I want the pressure in a sphere that is slightly too large for the cavity it occupies in an elastic solid. My premises are static equilibrium without body forces, strains kept to first order, and linear elasticity. Tensile stress is positive, and pressure is minus one third of the trace of the stress. The tensor indices j, k, l, n run over r, θ, φ and are summed when they appear once up and once down; the letters r, θ, φ themselves imply no sum. The subscripts i and m label inclusion and matrix. A prime means d/dr, and ∂_j is the partial derivative with respect to coordinate j.

Problem 1. The connection

Find the metric and the Christoffel symbols of spherical coordinates for r > 0 and 0 < θ < π.

Solution. The position vector is x = r (sin θ cos φ, sin θ sin φ, cos θ). The basis vectors b_j = ∂_j x are mutually orthogonal and have lengths 1, r and r sin θ. The metric g_jk = b_j · b_k is therefore diagonal,

g_rr = 1,  g_θθ = r²,  g_φφ = r² sin²θ,  (1)

and its inverse g^jk has the reciprocal entries. I define the Christoffel symbols by ∂_k b_l = Γ^j_kl b_j. They are symmetric in k and l because partial derivatives commute. Differentiating g_kl = b_k · b_l and combining three permutations of the indices gives

Γ^j_kl = ½ g^jn (∂_k g_nl + ∂_l g_nk − ∂_n g_kl).

The nonzero derivatives of (1) are ∂_r g_θθ = 2r, ∂_r g_φφ = 2r sin²θ and ∂_θ g_φφ = 2r² sin θ cos θ. Each produces two symbols:

Γ^r_θθ = −r,  Γ^θ_rθ = 1/r,
Γ^r_φφ = −r sin²θ,  Γ^φ_rφ = 1/r,
Γ^θ_φφ = −sin θ cos θ,  Γ^φ_θφ = cot θ.  (2)

Apart from their partners with the lower indices exchanged, all others vanish. For the divergence I also need the contractions

Γ^k_kr = 2/r,  Γ^k_kθ = cot θ,  Γ^k_kφ = 0.  (3)

Problem 2. The strain of a radial displacement

Find the strain when every point moves radially by u(r).

Solution. The covariant components of the displacement are u_r = u(r) and u_θ = u_φ = 0. The strain is the symmetric part of the covariant derivative ∇_j u_k = ∂_j u_k − Γ^l_jk u_l, so that

ε_jk = ½ (∂_j u_k + ∂_k u_j) − Γ^r_jk u.

The partial derivatives contribute to the rr component, and by (2) the Christoffel term contributes to the θθ and φφ components:

ε_rr = u′,  ε_θθ = r u,  ε_φφ = r u sin²θ.

The off-diagonal components vanish. To obtain physical components, which refer to unit vectors, I divide each diagonal entry by the squared length of its basis vector. The two tangential results coincide. I write physical components with a single subscript, r for radial and t for tangential:

ε_r = u′,  ε_t = u/r.  (4)

The tangential strain thus comes entirely from the connection. It agrees with geometry, since a great circle of length 2πr is carried into one of length 2π(r + u). For later use I name the trace of the strain, or dilatation, Δ, and the difference of the principal strains D:

Δ = u′ + 2u/r = (r²u)′/r²,  D = u′ − u/r.  (5)

Problem 3. The divergence of the stress

A stress has the radial principal value σ_r(r) and two equal tangential principal values σ_t(r). Find its equilibrium condition.

Solution. Equilibrium requires ∇_k σ^jk = 0, where each upper index brings one Christoffel term:

∇_k σ^jk = ∂_k σ^jk + Γ^j_kl σ^lk + Γ^k_kl σ^jl.

The nonzero contravariant components are

σ^rr = σ_r,  σ^θθ = σ_t/r²,  σ^φφ = σ_t/(r² sin²θ).

For j = r the first term is σ_r′. The second is Γ^r_θθ σ^θθ + Γ^r_φφ σ^φφ = −2σ_t/r, and by (3) the third is 2σ_r/r. For j = θ the first term vanishes, the second is −σ_t cot θ/r² and the third is +σ_t cot θ/r², so the sum is zero. For j = φ each term vanishes separately. One condition remains:

σ_r′ + 2(σ_r − σ_t)/r = 0.  (6)

I check it on a hemispherical shell between r and r + dr. The two curved faces exert a net axial force d(πr²σ_r), and the rim pulls the opposite way with 2πr σ_t dr. Their balance gives (r²σ_r)′ = 2rσ_t, which is (6) multiplied by r².

Problem 4. The radial solutions

A homogeneous isotropic solid has bulk modulus K > 0 and shear modulus μ > 0. When free of stress it has a uniform linear strain η relative to the reference state. Find all radial displacements in equilibrium.

Solution. Hooke's law acts on the elastic strain ε_jk − η g_jk. Splitting this into its trace and its traceless part gives

σ_jk = K(Δ − 3η) g_jk + 2μ(ε_jk − Δ g_jk/3).

From (4) and (5) I have ε_r − Δ/3 = 2D/3 and ε_t − Δ/3 = −D/3. Hence

σ_r = K(Δ − 3η) + 4μD/3,
σ_t = K(Δ − 3η) − 2μD/3.  (7)

With σ_r − σ_t = 2μD, the left side of (6) becomes KΔ′ + (4μ/3)(D′ + 3D/r). Direct differentiation shows that

D′ + 3D/r = u″ + 2u′/r − 2u/r² = Δ′.

Equilibrium therefore reduces to (K + 4μ/3)Δ′ = 0, and the dilatation is constant. I write A = Δ/3 and integrate (r²u)′ = r²Δ:

u = Ar + B/r².  (8)

The first term has D = 0 and changes volume without changing shape. The second has Δ = 0 and D = −3B/r³, and changes shape without changing volume. By (7) the stresses are

σ_r = 3(A − η)K − 4μB/r³,
σ_t = 3(A − η)K + 2μB/r³.  (9)

Problem 5. The misfitting sphere

An infinite matrix with moduli K_m and μ_m contains a spherical cavity whose stress-free radius is R. Bonded into it is a sphere with moduli K_i and μ_i and stress-free radius R(1 + e), where |e| ≪ 1. The interface has no tension of its own, and the stress vanishes at infinity. Find the stress everywhere.

Solution. My reference state is the unstressed matrix with the sphere brought to the size of the cavity. Then η = e inside and η = 0 outside, and bonding makes u continuous at r = R.

Inside, a finite displacement at the centre requires B = 0. Outside, vanishing stress at infinity requires A = 0. From now on A denotes the inner coefficient, and continuity fixes the outer B as AR³:

u = Ar for r ≤ R,  u = AR³/r² for r ≥ R.  (10)

By (9) the inner stress is uniform and hydrostatic, σ_r = σ_t = −p, with p = 3K_i(e − A). Just outside, σ_r = −4μ_m A. Force balance at the interface makes σ_r continuous, so 3K_i(e − A) = 4μ_m A. Solving for A and inserting it in p = 4μ_m A, I get

A = 3K_i e/(3K_i + 4μ_m),

p = 12 K_i μ_m e/(3K_i + 4μ_m).  (11)

An oversized sphere, e > 0, is compressed. The pressure does not depend on R. It contains neither μ_i nor K_m, because the sphere keeps its shape and each element of the matrix keeps its volume. The matrix stresses are

σ_r = −p (R/r)³,  σ_t = (p/2)(R/r)³.  (12)

Their trace σ_r + 2σ_t is zero, which is what I mean by pure shear. The largest shear traction at radius r acts on planes at 45° to the radius and equals |σ_r − σ_t|/2 = (3/4)|p|(R/r)³.

I can also write (11) as

e = p/(3K_i) + p/(4μ_m).  (13)

The misfit is shared between the compression of the sphere and the widening of the cavity. In a rigid matrix the pressure tends to 3K_i e, and for an incompressible sphere it tends to 4μ_m e.

Problem 6. The same result from the energy

Find the stored energy W, and show that the solution of Problem 5 minimises it.

Solution. The energy density is half the stress contracted with the elastic strain. With (7) it is

w = ½ K(Δ − 3η)² + (2/3) μD².

I take (10) as a trial field with A free, and write V = 4πR³/3. Inside, w = (9/2)K_i(A − e)². Outside, w = 6μ_m A²(R/r)⁶, and the integral of 4πr²(R/r)⁶ from R to infinity is V. Thus

W(A) = V [(9/2) K_i (A − e)² + 6μ_m A²].  (14)

The condition dW/dA = 0 reads 9K_i(A − e) + 12μ_m A = 0, which is the force balance at the interface again. At this minimum, using (13),

W = V [p²/(2K_i) + 3p²/(8μ_m)] = (3/2) p e V.  (15)

To admit nonradial competitors, I call a displacement v admissible if it is continuous, piecewise smooth and decays at least as 1/r², with strains decaying at least as 1/r³. I call a symmetric stress τ equilibrated if it has zero divergence, has continuous traction at the interface and decays at least as 1/r³. For such a pair the divergence theorem gives

∫ τ^jk ∇_j v_k dV = 0,  (16)

where the integral covers all space: the volume term vanishes, the two interface terms cancel, and the surface term at infinity tends to zero.

If I add an admissible v to the solution, the change of W that is linear in v is the integral (16) with τ equal to the solution's stress, so it vanishes. The remaining change is a positive definite quadratic form in the strain of v, integrated over space, and cannot be negative. The solution therefore minimises W among all admissible displacements.

Problem 7. A sphere cut from a hexagonal crystal

Keep the isotropic matrix and a misfit e > 0 that is equal in all directions. Give the sphere a positive definite hexagonal stiffness with Voigt constants C11, C12, C13, C33 and C44, the third axis being the hexagonal axis. Bound its volume-averaged pressure ⟨p⟩.

Solution. I write P(K) for the pressure (11) with K in place of K_i, a colon for full contraction, and g for the metric tensor. I take the equilibrium displacement to be admissible and its stress σ to be equilibrated. Then (16) gives ∫ σ:ε dV = 0, and the energy is

W = ½ ∫ σ:(ε − ηg) dV = (3/2) ⟨p⟩ e V.  (17)

The minimum argument of Problem 6 rests on positive definiteness and so applies here too. The trial field (10) strains the crystal equally in all directions, and its energy is (14) with K_i replaced by

K_V = (2C11 + 2C12 + 4C13 + C33)/9.  (18)

Minimising over A gives W ≤ (3/2) P(K_V) e V.

For a lower bound let S be the local compliance, the inverse of the stiffness. For any stress τ the inequality ½ (σ − τ):S:(σ − τ) ≥ 0 expands to

w ≥ τ:(ε − ηg) − ½ τ:S:τ.

I choose τ to be the equilibrated field of Problem 5, with a free pressure q in place of p. Under this pressure the crystal would have a basal strain ε_a and an axial strain ε_c obeying

(C11 + C12) ε_a + C13 ε_c = −q,
2C13 ε_a + C33 ε_c = −q.

Solving these gives 2ε_a + ε_c = −q/K_R, where

K_R = [(C11 + C12) C33 − 2C13²]/(C11 + C12 + 2C33 − 4C13).  (19)

When I integrate the inequality, the term τ:ε drops out by (16), leaving

W ≥ V [3eq − q²/(2K_R) − 3q²/(8μ_m)].

The right side is largest at q = P(K_R), where it equals (3/2) P(K_R) e V. Comparing both bounds with (17), I find

P(K_R) ≤ ⟨p⟩ ≤ P(K_V).  (20)

Problem 8. A CdS nanocrystal in silicate glass after cooling

Model the nanocrystal as a continuum sphere of assumed radius R = 3 nm, bonded into an infinite isotropic glass as in Problem 5. Assume that both are free of stress at T₀ = 800 K and respond elastically on uniform cooling from there to T = 300 K. For the glass assume μ_m = 30 GPa and a constant linear expansion coefficient α_m = 8 × 10⁻⁶ K⁻¹. For the crystal assume a constant, isotropic α_i = 4 × 10⁻⁶ K⁻¹. Find the pressure, the strains, the stress in the glass and the stored energy. Then bound the effect of elastic anisotropy, and repeat the pressure for a glass with an assumed α_m = 10⁻⁶ K⁻¹.

Solution. Since the expansion coefficients, T₀, R and μ_m are assumed, the results are those of the model. If they cooled separately, sphere and cavity would change their radii by the factors 1 + α_i(T − T₀) and 1 + α_m(T − T₀). The ratio of these is 1 + e, so to first order

e = (α_m − α_i)(T₀ − T) = 0.00200.

The glass contracts more than the crystal, and the misfit is positive.

I first treat the sphere as isotropic. For K_i at the final temperature I use the compiled bulk modulus of wurtzite CdS, 60.7 GPa (Toher 2017). Equation (11) gives

p = 145 MPa.

The widening of the cavity takes up the fraction A/e = 0.603 of the misfit and moves the interface outward by AR = 0.0362 Å from its reference position. The rest is the elastic strain of the sphere, A − e = −p/(3K_i) = −7.94 × 10⁻⁴. This is the relative change of every length in the sphere compared with a free crystal at the same temperature.

By (12) the glass at the interface carries a radial compression equal to p, a tangential tension of 72.3 MPa and a largest shear traction of 109 MPa. Each falls to one eighth of its interface value at r = 2R. By (15) the stored energy is 0.306 eV, of which the glass holds the same fraction A/e, as the two terms of (14) show.

Equations (11) and (12) give the stress everywhere, and I plot it against r/R for the isotropic sphere with e = 0.00200, K_i = 60.7 GPa and μ_m = 30 GPa. Inside the crystal both principal stresses equal −p = −145 MPa and there is no shear. At the interface σ_r is continuous while σ_t jumps to a tension of p/2, and in the glass both stresses and the largest shear traction decay as (R/r)³.

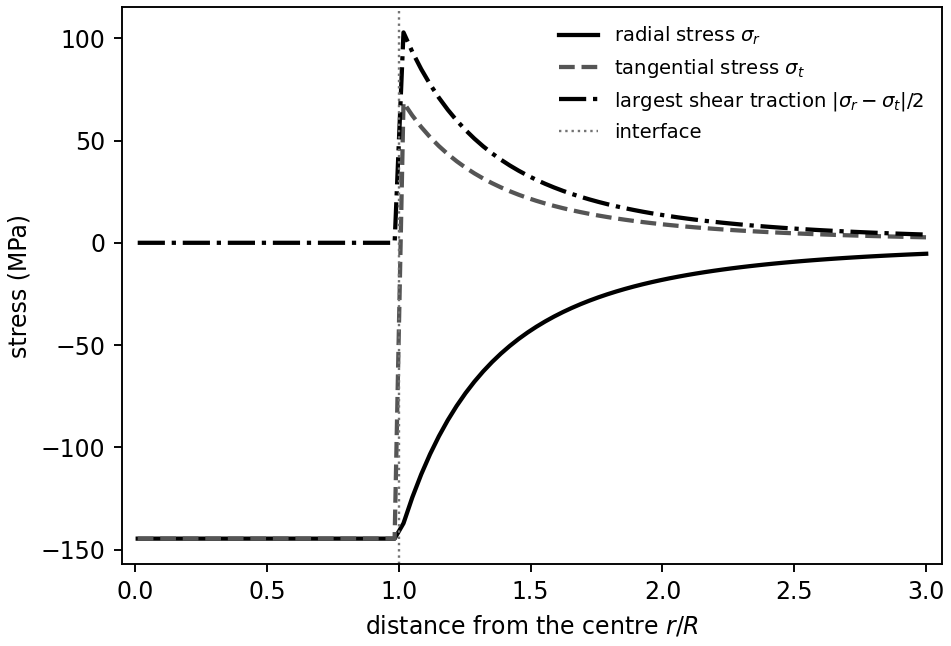

For the anisotropic sphere I use, again at the final temperature, the compiled constants of wurtzite CdS (Oses 2018): C11 = 83.1 GPa, C12 = 50.4 GPa, C13 = 46.2 GPa, C33 = 94.8 GPa and C44 = 15.33 GPa. They satisfy C11 > |C12|, C44 > 0 and (C11 + C12)C33 > 2C13², so the stiffness is positive definite. Equations (18) and (19) give K_V = 60.73 GPa and K_R = 60.64 GPa, and (20) becomes

144.6 MPa ≤ ⟨p⟩ ≤ 144.7 MPa.

The isotropic result lies between these bounds, which differ by less than one part in a thousand. For the isotropic misfit of this model, the elastic anisotropy of CdS therefore changes the mean pressure by less than that fraction.

In the second glass the crystal contracts more than its surroundings. The misfit is e = −0.00150, and (11) gives p = −109 MPa, a uniform hydrostatic tension. The cooled nanocrystal is thus compressed when α_m > α_i and stretched when α_m < α_i, and in both cases the glass around the isotropic sphere is in pure shear.